\section*{Grey tin on InSb(001): band order from four levels}

\textbf{Problem.} A grey-tin film on InSb(001) has yielded the zone-centre data below. They are made for this exercise and rounded as measurements are. They refer to the cubic crystal, with strain shifts already subtracted. Energies are counted from $\Gamma_8^+$; superscripts give the parity under inversion about a bond centre. The errors are independent standard errors of the listed quantities.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Error\\
\hline
$b$: depth of $\Gamma_6^+$ below $\Gamma_8^+$ & 11.3 eV & 0.2 eV\\
$g$: depth of $\Gamma_7^-$ below $\Gamma_8^+$ & 0.42 eV & 0.03 eV\\
$\Delta$: depth of $\Gamma_7^+$ below $\Gamma_8^+$ & 0.80 eV & 0.02 eV\\
$u$: height of $\Gamma_8^-$ above $\Gamma_8^+$ & 2.6 eV & 0.1 eV\\
$d$: bond length & 2.81 \AA & 0.01 \AA
\end{tabular}
\end{center}

Infer the tight-binding parameters, decide the band order, and find the topological index of a strain-opened gap.

\subsection*{1. Model}

Each atom carries orthogonal $s,p_x,p_y,p_z$ orbitals with energies $E_s,E_p$. Spin--orbit coupling on the $p$ orbitals is $\lambda\,\mathbf L\cdot\boldsymbol\sigma$, with $\mathbf L$ in units of $\hbar$. The four bonds from atom A to atom B point along $\mathbf n_1=(1,1,1)$, $\mathbf n_2=(1,-1,-1)$, $\mathbf n_3=(-1,1,-1)$ and $\mathbf n_4=(-1,-1,1)$. The coupling through bond $j$ is
\begin{equation}
T_j=\frac14\begin{pmatrix}-|V_{ss}| & V_{sp}\,n_{j\beta}\\ -V_{sp}\,n_{j\alpha} & V_{xx}\delta_{\alpha\beta}+V_{xy}\,n_{j\alpha}n_{j\beta}(1-\delta_{\alpha\beta})\end{pmatrix},
\end{equation}
with $\alpha,\beta=x,y,z$ and $V_{xx}>0$.

At $\Gamma$ the four matrices add, and the $V_{sp}$ and $V_{xy}$ terms cancel. Since $\mathbf L\cdot\boldsymbol\sigma$ equals $1$ for $j=3/2$ and $-2$ for $j=1/2$,
\begin{align}
E(\Gamma_6^+)&=E_s-|V_{ss}|, & E(\Gamma_7^-)&=E_s+|V_{ss}|,\nonumber\\
E(\Gamma_8^+)&=E_p-V_{xx}+\lambda, & E(\Gamma_7^+)&=E_p-V_{xx}-2\lambda,\\
E(\Gamma_8^-)&=E_p+V_{xx}+\lambda.\nonumber
\end{align}

\subsection*{2. Inference}

Differences of these levels give
\begin{equation}
\lambda=\frac{\Delta}{3},\quad |V_{ss}|=\frac{b-g}{2},\quad V_{xx}=\frac u2,\quad
E_p-E_s=\frac{u+b+g}{2}-\frac{\Delta}{3}.
\end{equation}
Independent errors add in quadrature, each weighted by its coefficient:
\begin{itemize}
\item $\lambda=0.267\pm0.007$ eV
\item $|V_{ss}|=5.44\pm0.10$ eV
\item $V_{xx}=1.30\pm0.05$ eV
\item $E_p-E_s=6.89\pm0.11$ eV
\end{itemize}

The order is inverted when $\Gamma_7^-$ lies below $\Gamma_8^+$, that is, when
\begin{equation}
A\equiv E_p-E_s+\lambda\;>\;B\equiv|V_{ss}|+V_{xx}.
\end{equation}
Here $A=7.16$ eV and $B=6.74$ eV: the film is inverted.

\subsection*{3. Error of the verdict}

$A$ and $B$ share data, so their errors are correlated:
\begin{equation}
\sigma_A^2=\sigma_B^2=\frac{\sigma_b^2+\sigma_g^2+\sigma_u^2}{4},\qquad
\mathrm{cov}(A,B)=\frac{\sigma_b^2+\sigma_u^2-\sigma_g^2}{4}.
\end{equation}
Hence $\sigma_{A-B}^2=\sigma_A^2+\sigma_B^2-2\,\mathrm{cov}(A,B)=\sigma_g^2$, in accord with $A-B=g$. The margin is $0.42\pm0.03$ eV. Dropping the covariance would give an error of 0.16 eV.

Now replace the inferred $B$ by $B_H=\eta\hbar^2/(m_e d^2)$, with $\eta=7.76$ from Harrison's 1980 coefficients as an assumed parameter. Then $B_H=7.49$ eV and
\begin{equation}
\sigma_{A-B_H}^2=\sigma_A^2+\left(\frac{2B_H\sigma_d}{d}\right)^2 .
\end{equation}
The margin becomes $A-B_H=-0.33\pm0.12$ eV. Its negative sign would predict normal order, contradicting the measured position of $\Gamma_7^-$.

The inferred $B$ places $\Gamma_7^-$ below $\Gamma_8^+$, whereas $B_H$ places it above. The plot shows both levels against the coupling sum $|V_{ss}|+V_{xx}$, with $A$ held at 7.16 eV. They cross where this sum equals $A$, between the two marked values.

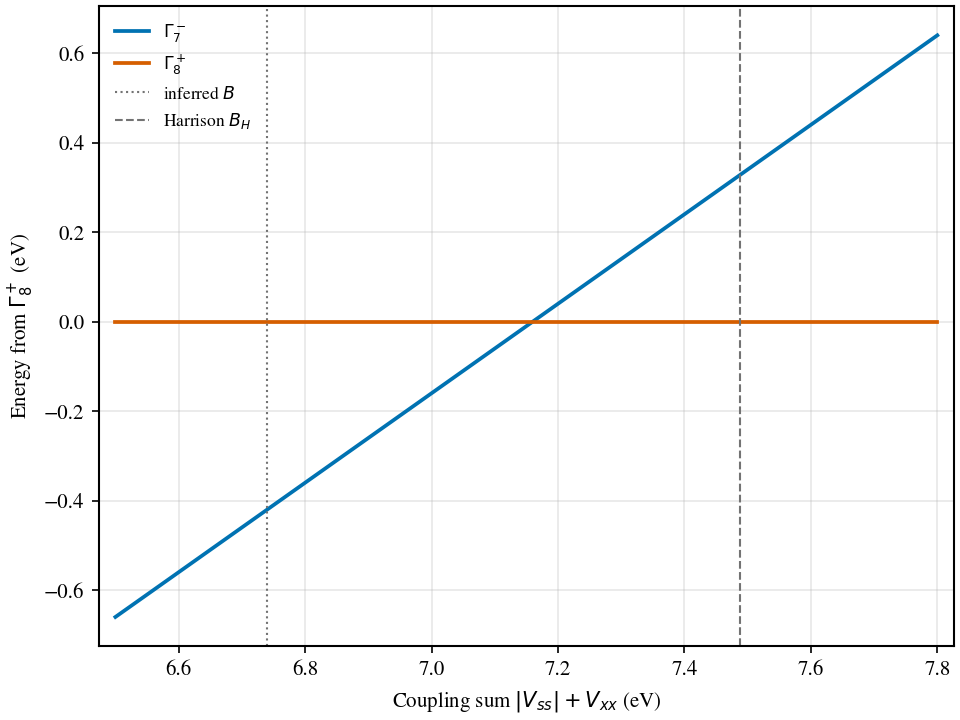

\subsection*{4. Topological index}

Eight valence electrons per cell fill four Kramers pairs. In the inverted order $\Gamma_6^+$, $\Gamma_7^+$ and $\Gamma_7^-$ take six electrons. Two remain for the fourfold $\Gamma_8^+$, so cubic symmetry keeps the gap at zero.

For the other inversion-symmetric points, let $T=\sum_j c_jT_j$. The Bloch phases relative to bond 1 are $c=(1,1,-1,-1)$ at $X$ along $x$ and $c=(1,-1,-1,-1)$ at $L$ along $[111]$. Inversion about the centre of bond 1 exchanges the atoms and applies $D=\mathrm{diag}(1,-1,-1,-1)$. States of parity $p=\pm1$ therefore obey
\begin{equation}
h_p=\mathrm{diag}(E_s,E_p,E_p,E_p)+\lambda\,\mathbf L\cdot\boldsymbol\sigma+p\,TD .
\end{equation}
With assumed $V_{sp}=4$ eV and $V_{xy}=5$ eV, diagonalisation puts two even and two odd pairs lowest at $X$, and one even and three odd pairs at $L$. The parity products over occupied pairs are $\delta(X)=+1$ and $\delta(L)=-1$. Equivalent points can reverse all four parities together, which preserves the product.

Suppose a small strain keeps the inversion centre and separates the fourth and fifth pairs at every $\mathbf k$. One $\Gamma_8^+$ pair is then occupied together with $\Gamma_7^-$, so $\delta(\Gamma)=-1$; in normal order it is $+1$. The Fu--Kane parity formula gives
\begin{equation}
(-1)^{\nu_0}=\delta(\Gamma)\,\delta(X)^3\delta(L)^4=-1,\qquad
(-1)^{\nu_i}=\delta(X)^2\delta(L)^2=+1,
\end{equation}
so $\mathbb Z_2=(1;000)$.

A splitting at $\Gamma$ alone does not ensure such a gap. Under $[001]$ strain the pairs $m_j=\pm3/2$ and $\pm1/2$ have different fourfold-screw eigenvalues along $k_z$ and cannot mix there. If they disperse as $s-\alpha k_z^2$ and $-s+\beta k_z^2$ with $s,\alpha,\beta>0$, they cross at $k_z^2=2s/(\alpha+\beta)$. The gap is then closed, and the index applies only after this crossing is removed by a perturbation meeting the stated premises.